A flat sensor strip is to monitor adsorbates on a surface beside a growing film. One side of the strip must touch the film edge, which absorbs every adsorbate that reaches it. The signal is proportional to the density averaged over the strip's width, and it must be at least 75% of the value far from the edge. Strips come in widths of 150, 200 and 250 nm. Which is the narrowest that works?

The density profile comes from a steady-state diffusion model with uniform arrival, desorption and a straight edge, at 450 K. Its round parameters describe no particular material.

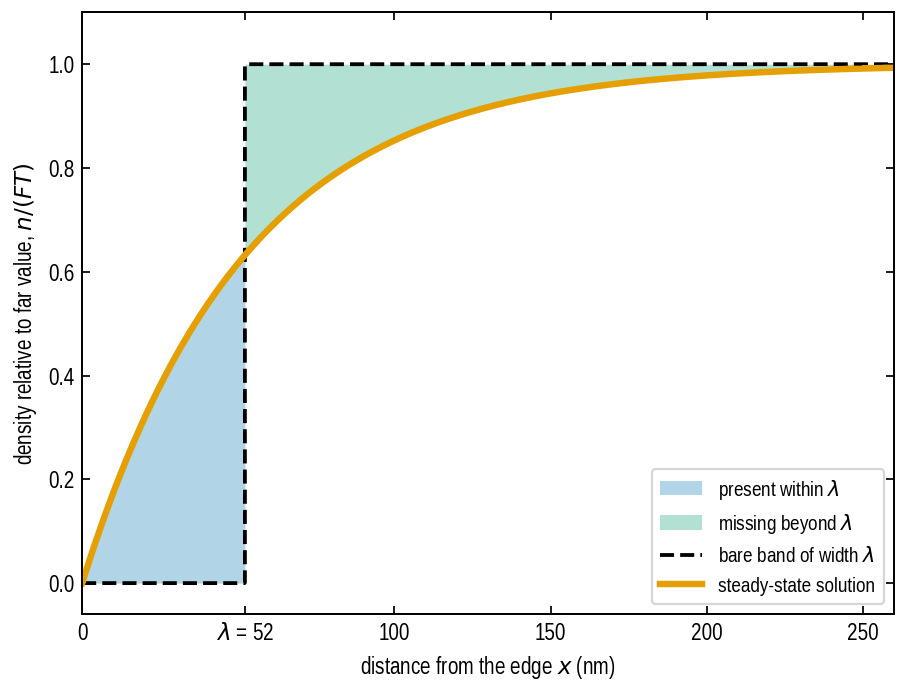

**Orange curve.** This is the local density. The strip averages over it, so the quantity needed is the total shortfall: the area between the curve and 1.0.

**Dashed line.** Replace the gradual recovery by a completely bare band of width $\lambda$, with full density beyond it.

**Blue area.** These adsorbates are really present, but the bare band leaves them out.

**Teal area.** These are really missing, but the dashed line counts them as present. Continued past the frame, teal equals blue. The errors cancel, and the whole shortfall is worth exactly $\lambda$ of bare surface.

**Choice.** A strip of width $W$ may lose a quarter of its signal, so it tolerates $W/4$ of bare surface.

- **150 nm** tolerates 37.5 nm and fails clearly.
- **200 nm** tolerates 50 nm. Compare that with the $\lambda$ marked on the axis. The teal sliver to the right of 200 nm lies off the strip, but it is worth only about 1 nm, too little to rescue this width.
- **250 nm** tolerates 62.5 nm and passes.

Take the 250 nm strip. Its average is about 79% of the far density, a margin of 4 percentage points, and $\lambda$ could grow by about a fifth before the strip failed.

Guard that margin against cooling. In this model a colder adsorbate hops more slowly but stays on the surface so much longer that it travels farther: at 400 K, $\lambda$ is 99 nm, and even this strip fails.